\paragraph{1. What is being assumed.}
Two spins $1/2$ with the same gyromagnetic ratio $\gamma$ sit in a rigid molecule that tumbles in an isotropic liquid, in a static field $B_0$ along $z$. Spin operators are dimensionless, Hamiltonians are angular frequencies, and Greek indices run over $x,y,z$. Define
\begin{equation}
\mathbf F=\mathbf I_1+\mathbf I_2,\quad
\mathbf D=\mathbf I_1-\mathbf I_2,\quad
\mathbf K=\mathbf I_1\times\mathbf I_2,\quad
Q=\mathbf I_1\cdot\mathbf I_2 .
\end{equation}
The Hamiltonian is $H_0+H_1(t)$, with
\begin{equation}
H_0=\omega_0F_z+\omega_JQ,\qquad \omega_0=-\gamma B_0,\qquad \omega_J=2\pi J,
\end{equation}
where $J$ is the scalar coupling. The isotropic shifts of the two sites are taken as equal and are absorbed into $B_0$; comment 12 lifts this premise. The part $H_1(t)$ is a stationary random operator of zero mean. It consists of the dipolar coupling within the pair, random local fields, and chemical shift anisotropy (CSA). The random fields are taken as statistically independent of the molecular orientation. An overbar denotes the ensemble average.

\paragraph{2. Which equation of motion is meant.}
Let $\rho$ be the deviation of the density operator from thermal equilibrium. It is traceless, and all populations and expectation values below are deviations too. We assume high temperature, an amplitude of $H_1$ small compared with the inverse of its correlation times, and observation times long compared with those correlation times. Under these conditions the Redfield equation holds:
\begin{equation}
\dot\rho=-i[H_0,\rho]-\Gamma\rho,\qquad
\Gamma\rho=\int_0^\infty\! dt\;
\overline{\bigl[H_1(t),[e^{-iH_0t}H_1(0)e^{iH_0t},\rho]\bigr]} .
\label{eq:redfield}
\end{equation}
Extreme narrowing is the further premise that $|\omega_0|$ and $|\omega_J|$, multiplied by any of the correlation times, are much less than 1. The exponentials can then be replaced by 1 over the range in which the integrand survives:
\begin{equation}
\Gamma\rho=\int_0^\infty\! dt\;\overline{\bigl[H_1(t),[H_1(0),\rho]\bigr]} .
\label{eq:narrow}
\end{equation}

\paragraph{3. Why $Q$ is called singlet order.}
The eigenstates of $H_0$ are the singlet $|S\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and the triplet $|T_+\rangle=|{\uparrow\uparrow}\rangle$, $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$, $|T_-\rangle=|{\downarrow\downarrow}\rangle$. Since $Q=\mathbf F^2/2-3/4$, its eigenvalue is $-3/4$ on the singlet and $1/4$ on the triplet. Therefore
\begin{equation}
\operatorname{Tr}Q=0,\qquad \operatorname{Tr}Q^2=\tfrac34,\qquad
\langle Q\rangle=-\tfrac34\,(p_S-p_T),
\end{equation}
where $p_S$ is the singlet population and $p_T$ is the mean of the three triplet populations. The operator $P$ that exchanges the two spins is $-1$ on the singlet and $+1$ on the triplet, so
\begin{equation}
P=2Q+\tfrac12 .
\label{eq:exchange}
\end{equation}
Commuting with $Q$ and being symmetric under exchange are thus the same property.

\paragraph{4. Why the dipolar coupling leaves $Q$ alone.}
For an internuclear distance $r$ and a unit vector $\mathbf u(t)$ along the pair, in SI units,
\begin{equation}
H_{\rm dd}=b\,[3(\mathbf I_1\cdot\mathbf u)(\mathbf I_2\cdot\mathbf u)-Q]
=\mathbf I_1\cdot A\,\mathbf I_2,\qquad
b=-\frac{\mu_0\gamma^2\hbar}{4\pi r^3},
\end{equation}
with the symmetric traceless tensor $A=b(3\mathbf u\mathbf u^{\mathsf T}-1)$. Operators of different spins commute, so exchanging the labels returns the same operator: $PH_{\rm dd}P=H_{\rm dd}$. By \eqref{eq:exchange}, $[H_{\rm dd},Q]=0$ for every $\mathbf u$. Because $H_0$ also commutes with $Q$, so does $e^{-iH_0t}H_{\rm dd}\,e^{iH_0t}$. The inner commutator in \eqref{eq:redfield} then vanishes before any average is taken:
\begin{equation}
\Gamma_{\rm dd}\,Q=0 .
\label{eq:immune}
\end{equation}
Singlet order is a null eigenoperator of the dipolar relaxation superoperator. The step uses neither extreme narrowing nor a model of the motion. It does not need the Redfield approximation either: along each trajectory $H_0+H_{\rm dd}(t)$ commutes with $Q$ at all times, hence the propagator does, and $\langle Q\rangle$ is constant.

The coupling also annihilates the singlet. From $\mathbf F|S\rangle=0$ and $(\mathbf I_1\cdot\mathbf u)^2=1/4$ follows $(\mathbf I_1\cdot\mathbf u)(\mathbf I_2\cdot\mathbf u)|S\rangle=-\frac14|S\rangle$, and so $H_{\rm dd}|S\rangle=0$.

\paragraph{5. What $1/T_S$ means when $Q$ is not conserved.}
From here on extreme narrowing is assumed. We define $1/T_S$ as the initial logarithmic decay rate of $\langle Q\rangle$ for a preparation $\rho\propto Q$. The commutator with $H_0$ vanishes for this preparation, and cyclic permutation under the trace turns \eqref{eq:narrow} into
\begin{equation}
\frac1{T_S}=\frac{\operatorname{Tr}(Q\,\Gamma Q)}{\operatorname{Tr}Q^2}
=\frac43\int_0^\infty\! dt\;
\overline{\operatorname{Tr}\bigl([H_1(t),Q]^\dagger\,[H_1(0),Q]\bigr)} .
\label{eq:def}
\end{equation}
Both factors are commutators with $Q$, and $H_{\rm dd}$ drops out of each. Cross-correlation between the dipolar coupling and the CSA therefore adds nothing to \eqref{eq:def}, although the same rotation drives both. Comments 7, 10 and 11 settle whether this initial rate also governs the later decay.

\paragraph{6. Why a difference of fields appears.}
Random fields and CSA are both linear in the spin operators:
\begin{equation}
H_{\rm loc}=\mathbf w_1\cdot\mathbf I_1+\mathbf w_2\cdot\mathbf I_2
=\mathbf w\cdot\mathbf F+\tfrac12\,\mathbf d\cdot\mathbf D,
\end{equation}
where $\mathbf w=(\mathbf w_1+\mathbf w_2)/2$ and $\mathbf d=\mathbf w_1-\mathbf w_2$. The commutation rules of angular momentum give
\begin{equation}
[I_{1\alpha},Q]=i\sum_{\beta\mu}\epsilon_{\alpha\beta\mu}I_{1\mu}I_{2\beta}=-iK_\alpha,
\qquad [I_{2\alpha},Q]=+iK_\alpha .
\label{eq:comm}
\end{equation}
The common field $\mathbf w$ cancels, leaving $[H_{\rm loc},Q]=-i\,\mathbf d\cdot\mathbf K$. For one spin the trace of $I_\alpha I_\beta$ is $\delta_{\alpha\beta}/2$. Each component of $\mathbf K$ contains two orthogonal products, each of squared norm $1/4$, and different components share no product. Hence $\operatorname{Tr}(K_\alpha K_\beta)=\delta_{\alpha\beta}/2$, and \eqref{eq:def} becomes
\begin{equation}
\frac1{T_S}=\frac23\int_0^\infty\! dt\;\overline{\mathbf d(0)\cdot\mathbf d(t)} .
\label{eq:master}
\end{equation}
The random-field and CSA parts of $\mathbf d$ are independent and have zero mean, so their rates add.

\paragraph{7. Random fields: what $B_1$ and $B_2$ stand for.}
Put $\mathbf w_j=-\gamma\mathbf B_j(t)$ and assume isotropic fields with one correlation time $\tau$:
\begin{equation}
\overline{B_{j\alpha}(0)B_{k\beta}(t)}
=\delta_{\alpha\beta}\,c_{jk}B_jB_k\,e^{-|t|/\tau},
\end{equation}
with $c_{11}=c_{22}=1$, $c_{12}=c_{21}=c$ and $|c|\le1$. Thus $B_j$ is the root-mean-square value of one Cartesian component, and the mean square of the whole vector is $3B_j^2$. Each component of $\mathbf d$ contributes
\begin{equation}
g_{\rm rf}=\gamma^2\tau\,(B_1^2+B_2^2-2cB_1B_2)
\end{equation}
to the integral in \eqref{eq:master}. The three components together give
\begin{equation}
\frac1{T_S^{\rm rf}}=2\gamma^2\tau\,(B_1^2+B_2^2-2cB_1B_2).
\label{eq:rf}
\end{equation}
The bracket equals $(B_1-B_2)^2+2(1-c)B_1B_2$. For nonzero fields the rate vanishes if and only if $B_1=B_2$ and $c=1$.

For this mechanism $Q$ is an eigenoperator. The commutation rules give $\sum_\alpha[I_{1\alpha},K_\alpha]=2iQ$ and $\sum_\alpha[I_{2\alpha},K_\alpha]=-2iQ$. With \eqref{eq:comm}, the sum $\sum_\alpha[I_{j\alpha},[I_{k\alpha},Q]]$ is $2Q$ for $j=k$ and $-2Q$ for $j\ne k$. Inserting this in \eqref{eq:narrow} gives $\Gamma_{\rm rf}Q=Q/T_S^{\rm rf}$, a single exponential decay. In the same way $\Gamma_{\rm rf}I_{jz}=2\gamma^2\tau B_j^2I_{jz}$, so for $c=0$ singlet order decays at the sum of the two longitudinal rates.

\paragraph{8. CSA: where the factor $2/9$ comes from.}
Let $\delta_j(t)$ be the traceless part of the shift tensor of site $j$ in the laboratory frame, defined by $\mathbf w_j=\omega_0\delta_j(t)\mathbf e_z$. Then
\begin{equation}
\mathbf d=\omega_0\Delta(t)\,\mathbf e_z,\qquad \Delta=\delta_1-\delta_2 .
\end{equation}
Any traceless tensor $X$ fixed in the molecule splits into $X^{\rm sym}=(X+X^{\mathsf T})/2$, of rank 2, and $X^{\rm anti}=(X-X^{\mathsf T})/2$, of rank 1. The Frobenius norm, $\|X\|^2=\operatorname{Tr}(X^{\mathsf T}X)=\sum_{\alpha\beta}X_{\alpha\beta}^2$, does not change under rotation.

We assume isotropic rotational diffusion with coefficient $D_r$. Functions of orientation of rank $\ell$ are eigenfunctions of the diffusion operator with eigenvalue $-\ell(\ell+1)D_r$. Given the orientation at time zero, the mean of $X(t)$ is therefore
\begin{equation}
X^{\rm sym}(0)\,e^{-t/\tau_2}+X^{\rm anti}(0)\,e^{-t/\tau_1},\qquad
\tau_\ell=\frac1{\ell(\ell+1)D_r},
\end{equation}
so that $\tau_1=3\tau_2$. The liquid is isotropic, so the averaged matrix $\overline{X(0)^{\mathsf T}X(t)}$ commutes with every rotation and is a multiple of the unit matrix. Its $zz$ element is one third of its trace. In that trace the products of a symmetric with an antisymmetric matrix vanish, and
\begin{equation}
\sum_\alpha\overline{X_{\alpha z}(0)X_{\alpha z}(t)}
=\tfrac13\Bigl[\|X^{\rm sym}\|^2e^{-t/\tau_2}+\|X^{\rm anti}\|^2e^{-t/\tau_1}\Bigr].
\label{eq:corr}
\end{equation}
Setting $X=\omega_0\Delta$ and integrating in \eqref{eq:master} gives
\begin{equation}
\frac1{T_S^{\rm csa}}=\frac29\,\omega_0^2
\Bigl[\tau_2\|\Delta^{\rm sym}\|^2+\tau_1\|\Delta^{\rm anti}\|^2\Bigr].
\label{eq:csa}
\end{equation}
The factor $2/9$ is the $2/3$ of the spin traces times the $1/3$ of the orientational average. The total rate is $1/T_S=1/T_S^{\rm rf}+1/T_S^{\rm csa}$.

\paragraph{9. Which difference, and which norm.}
The tensors are subtracted in one common molecular frame before the norm is taken. Two tensors with equal principal values but different orientations thus give a nonzero rate. The norm runs over all nine elements, so each independent antisymmetric element counts twice. Changing the sign of both tensors, as in passing from shift to shielding, or transposing both, leaves \eqref{eq:csa} unchanged. A shift tensor connects two axial vectors and is unchanged by inversion. If a centre of inversion exchanges the two nuclei, then $\delta_1=\delta_2$ and the CSA rate vanishes, however large each tensor is.

\paragraph{10. Whether $Q$ stays an eigenoperator under CSA.}
We add the secular premise that all level spacings of $H_0$, including $|\omega_J|$, greatly exceed the relaxation rates. Populations then decouple from coherences. With $V_{kl}=\langle k|H_1|l\rangle$ and the labels $S,+,0,-$ for the four states, the diagonal elements of \eqref{eq:narrow} give
\begin{equation}
\dot p_k=-\sum_{l\ne k}W_{kl}(p_k-p_l)\equiv-(Mp)_k,\qquad
W_{kl}=2\operatorname{Re}\int_0^\infty\! dt\;\overline{V_{kl}(0)V_{kl}^*(t)} .
\end{equation}
Both $H_{\rm dd}$ and $\mathbf F$ annihilate the singlet, so its matrix elements come from $\mathbf d\cdot\mathbf D/2$:
\begin{equation}
V_{0S}=\frac{d_z}{2},\qquad V_{\pm S}=\mp\frac{d_x\mp id_y}{2\sqrt2}.
\end{equation}
Let $g_z$ and $g_\perp$ be the integrals over $t>0$ of the autocorrelations of $d_z$ and $d_x$. Axial symmetry about the field makes that of $d_y$ equal to $g_\perp$. Then $W_{0S}=g_z/2$ and $W_{\pm S}=g_\perp/2$.

To separate $g_z$ from $g_\perp$, write $X_{zz}=\mathbf n\cdot X^{\rm sym}\mathbf n$, with $\mathbf n$ the field direction in the molecular frame. The spherical average
\begin{equation}
\overline{n_\alpha n_\beta n_\mu n_\nu}
=\tfrac1{15}(\delta_{\alpha\beta}\delta_{\mu\nu}+\delta_{\alpha\mu}\delta_{\beta\nu}+\delta_{\alpha\nu}\delta_{\beta\mu})
\end{equation}
gives $\overline{X_{zz}^2}=\frac2{15}\|X^{\rm sym}\|^2$. Subtracting the $zz$ term from \eqref{eq:corr} and halving the remainder yields
\begin{equation}
G(X)\equiv\int_0^\infty\! dt\;\overline{X_{xz}(0)X_{xz}(t)}
=\tfrac1{10}\tau_2\|X^{\rm sym}\|^2+\tfrac16\tau_1\|X^{\rm anti}\|^2 .
\label{eq:G}
\end{equation}
Consequently
\begin{equation}
g_z=g_{\rm rf}+\tfrac2{15}\omega_0^2\tau_2\|\Delta^{\rm sym}\|^2,\qquad
g_\perp=g_{\rm rf}+G(\omega_0\Delta).
\end{equation}
Singlet order is the unit population vector $q=(-3,1,1,1)/\sqrt{12}$. The triplet components of $Mq$ are $4W_{mS}/\sqrt{12}$, with $m=+,0,-$. Separating their mean from their deviations gives
\begin{equation}
Mq=\frac{q}{T_S}+v,\qquad \frac1{T_S}=\tfrac23(g_z+2g_\perp),\qquad
|v|^2=\tfrac29(g_z-g_\perp)^2,
\label{eq:v}
\end{equation}
where $v$ is orthogonal to $q$. The rate agrees with \eqref{eq:master}. The vector $q$ is an eigenvector if and only if $g_z=g_\perp$, that is, $\tau_2\|\Delta^{\rm sym}\|^2=5\tau_1\|\Delta^{\rm anti}\|^2$. Otherwise the singlet exchanges population unequally with the three triplet levels.

\paragraph{11. How close $1/T_S$ is to the slowest decay rate.}
The answer depends on the transitions within the triplet. There $\mathbf D$ has no matrix elements, being odd under exchange, and $H_{\rm dd}=\mathbf F\cdot A\mathbf F/2$. The spin-1 matrices give
\begin{equation}
V_{\pm0}=\frac{(w_x\pm\frac12A_{xz})\mp i(w_y\pm\frac12A_{yz})}{\sqrt2},\qquad
V_{+-}=\frac{A_{xx}-A_{yy}-2iA_{xy}}4 .
\end{equation}
By isotropy and \eqref{eq:G}, $\overline{A_{xy}^2}=\|A\|^2/10$, with $\|A\|^2=6b^2$. A rotation by $\pi/4$ about $z$ shows that $A_{xx}-A_{yy}$ has the same mean square as $2A_{xy}$. Hence
\begin{align}
W_{\pm0}&=2G\bigl(\tfrac12[\omega_0(\delta_1+\delta_2)\pm A]\bigr)
+\tfrac12\gamma^2\tau(B_1^2+B_2^2+2cB_1B_2),\nonumber\\
W_{+-}&=\tfrac35\,b^2\tau_2 .
\label{eq:triplet}
\end{align}
The cross-correlation of dipolar coupling and CSA appears here, through the sign in front of $A$. With the dipolar coupling alone, $W_{\pm0}=\frac3{10}b^2\tau_2$, and the magnetization $p_+-p_-$ decays at the rate
\begin{equation}
\frac1{T_1^{\rm dd}}=W_{\pm0}+2W_{+-}=\tfrac32\,b^2\tau_2 .
\label{eq:t1}
\end{equation}

Population vectors of zero sum are spanned by $q$ and the plane of zero-sum vectors with $p_S=0$, which contains $v$. Let $M_T$ be the block of $M$ in that plane, and $W_{\min}$ the smallest of the three rates \eqref{eq:triplet}. We have $p^{\mathsf T}Mp=\sum_{k<l}W_{kl}(p_k-p_l)^2$, and in the plane the three squared triplet differences sum to $3|p|^2$. So $M_T$ has no eigenvalue below $3W_{\min}$.

Suppose that $\Lambda=3W_{\min}-1/T_S$ is positive, and let $\lambda$ be the smallest eigenvalue of $M$ on zero-sum vectors. The Rayleigh principle gives $\lambda\le1/T_S$, so the eigenvalues of $M_T-\lambda$ are at least $\Lambda$. Write the eigenvector as $q+y$ with $y$ in the plane. The eigenvalue equation gives $y=-(M_T-\lambda)^{-1}v$ and $\lambda=1/T_S+v^{\mathsf T}y$, whence
\begin{equation}
\frac1{T_S}-\frac{|v|^2}{\Lambda}\le\lambda\le\frac1{T_S}.
\label{eq:bound}
\end{equation}
This mode carries the fraction $1/(1+|y|^2)$ of the initial singlet order, so the faster modes together carry at most $|v|^2/\Lambda^2$. When this fraction and $|v|^2T_S/\Lambda$ are small, singlet order decays as one exponential with time constant $T_S$.

\paragraph{12. What unequal isotropic shifts do to the immunity.}
A difference $\varepsilon$ between the two precession frequencies, also within extreme narrowing, adds $\varepsilon D_z/2$ to $H_0$. Since $D_z$ interchanges $|S\rangle$ and $|T_0\rangle$, the singlet-like eigenstate becomes
\begin{equation}
|S'\rangle=\cos\tfrac\theta2\,|S\rangle-\sin\tfrac\theta2\,|T_0\rangle,\qquad
\tan\theta=\varepsilon/\omega_J .
\end{equation}
The order that commutes with the new $H_0$ is $Q'=\frac14-|S'\rangle\langle S'|$. With $Q'$ in place of $Q$ and the dipolar coupling alone, $H_1=H_{\rm dd}$, the trace in \eqref{eq:def} at $t=0$ is twice the variance of $H_{\rm dd}$ in $|S'\rangle$, and its average decays with $\tau_2$. Because $H_{\rm dd}|S\rangle=0$, the variance is $\sigma\langle T_0|H_{\rm dd}^2|T_0\rangle-\sigma^2\langle T_0|H_{\rm dd}|T_0\rangle^2$, with $\sigma=\sin^2(\theta/2)$.

On the triplet, $H_{\rm dd}$ has the eigenvalues $b/2$, $b/2$ and $-b$, so the isotropic average of its square there is $b^2/2$. The element $\langle T_0|H_{\rm dd}|T_0\rangle=-b(3u_z^2-1)/2$ has mean square $b^2/5$. The initial rate of $Q'$ under the dipolar coupling alone is therefore
\begin{equation}
R'_{\rm dd}=\tfrac43\,b^2\tau_2\,\sigma\bigl(1-\tfrac25\sigma\bigr).
\label{eq:leak}
\end{equation}
It tends to $b^2\tau_2\theta^2/3$ for small $\theta$ and vanishes at $\varepsilon=0$, in agreement with \eqref{eq:immune}.

\paragraph{13. Numbers for a model acetylenedicarboxylate ester.}
A rigid model stands for the $^{13}\mathrm C_2$ pair of $\mathrm{ROOC{-}C{\equiv}C{-}COOR'}$, with different groups R and R$'$. All its parameters are assumed, and the results belong to the model. We assume $\gamma/2\pi=10.7$ MHz/T, $r=0.12$ nm, $J=180$ Hz and $\tau_2=20$ ps, so that $\tau_1=60$ ps. For the random fields we assume $B_1=0.2$ mT, $B_2=0.25$ mT, $c=0.8$ and $\tau=1$ ps.

Give each site unit vectors $\mathbf x_j$ and $\mathbf y_j=\mathbf u\times\mathbf x_j$ perpendicular to the triple bond, with $\mathbf x_2$ turned from $\mathbf x_1$ by an angle $\varphi$ about $\mathbf u$. The assumed shift tensors are
\begin{equation}
\delta_j=a_j\bigl(\mathbf u\mathbf u^{\mathsf T}-\tfrac13\bigr)
+\eta\,(\mathbf x_j\mathbf x_j^{\mathsf T}-\mathbf y_j\mathbf y_j^{\mathsf T})
+\kappa\,(\mathbf u\mathbf x_j^{\mathsf T}-\mathbf x_j\mathbf u^{\mathsf T}).
\end{equation}
The three kinds of term are mutually orthogonal under the trace, and subtraction gives
\begin{equation}
\|\Delta^{\rm sym}\|^2=\tfrac23(a_1-a_2)^2+8\eta^2\sin^2\varphi,\qquad
\|\Delta^{\rm anti}\|^2=8\kappa^2\sin^2\tfrac\varphi2 .
\end{equation}
With the assumed values $a_1=-200$ ppm, $a_2=-190$ ppm, $\eta=20$ ppm, $\kappa=5$ ppm and $\varphi=60^\circ$, the norms are $\|\Delta^{\rm sym}\|=49.7$ ppm and $\|\Delta^{\rm anti}\|=7.07$ ppm.

At $B_0=5$ T we have $|\omega_0|\tau_1=0.020$. The products of $\omega_J$ and of the fluctuation amplitudes with the correlation times are smaller still, and $\omega_J$ exceeds every $W_{kl}$ more than a thousandfold, so the premises on time scales are met. The dipolar constant is $b/2\pi=-4.39$ kHz, and \eqref{eq:t1} gives $T_1^{\rm dd}=43.8$ s. Equations \eqref{eq:rf} and \eqref{eq:csa} give
\begin{equation}
T_S=659\ \mathrm s=15.0\;T_1^{\rm dd}.
\end{equation}
The symmetric CSA supplies 81.6 percent of the rate, the antisymmetric CSA 5.0 percent, and the random fields 13.4 percent. An assumed isotropic shift difference of 0.2 ppm would give $|\theta|=0.059$ rad and, by \eqref{eq:leak}, a rate under the dipolar coupling alone equal to 1.2 percent of this $1/T_S$.

The symmetric CSA dominates over a broad range of twist angles but drops below the random fields at both ends, as the plot of $1/T_S$ and its three parts against $\varphi$ shows for $B_0=5$ T, equal isotropic shifts and the other parameters as assumed above. At $\varphi=0$ only the difference $a_1-a_2$ survives in $\Delta$, and $T_S$ reaches 4220 s. After half a turn the symmetric part is just as small, but the antisymmetric part, which grows as $\sin^2(\varphi/2)$, has become the largest of the three.

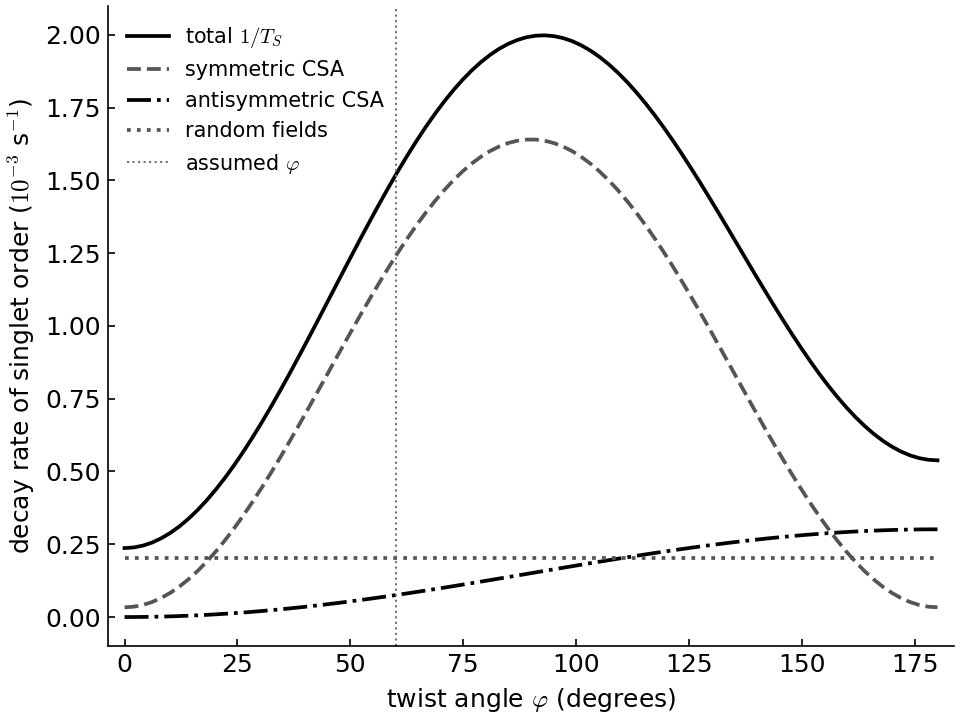

For equal isotropic shifts, \eqref{eq:triplet} gives $1/(3W_{\min})=155$ s, which is shorter than $T_S$, so \eqref{eq:bound} applies. It places the slowest rate within 0.050 percent of $1/T_S$; diagonalising $M$ puts it 0.0081 percent below. The bound on the share of the faster modes is 0.015 percent. To this accuracy the singlet order of the model decays as a single exponential with the time constant 659 s.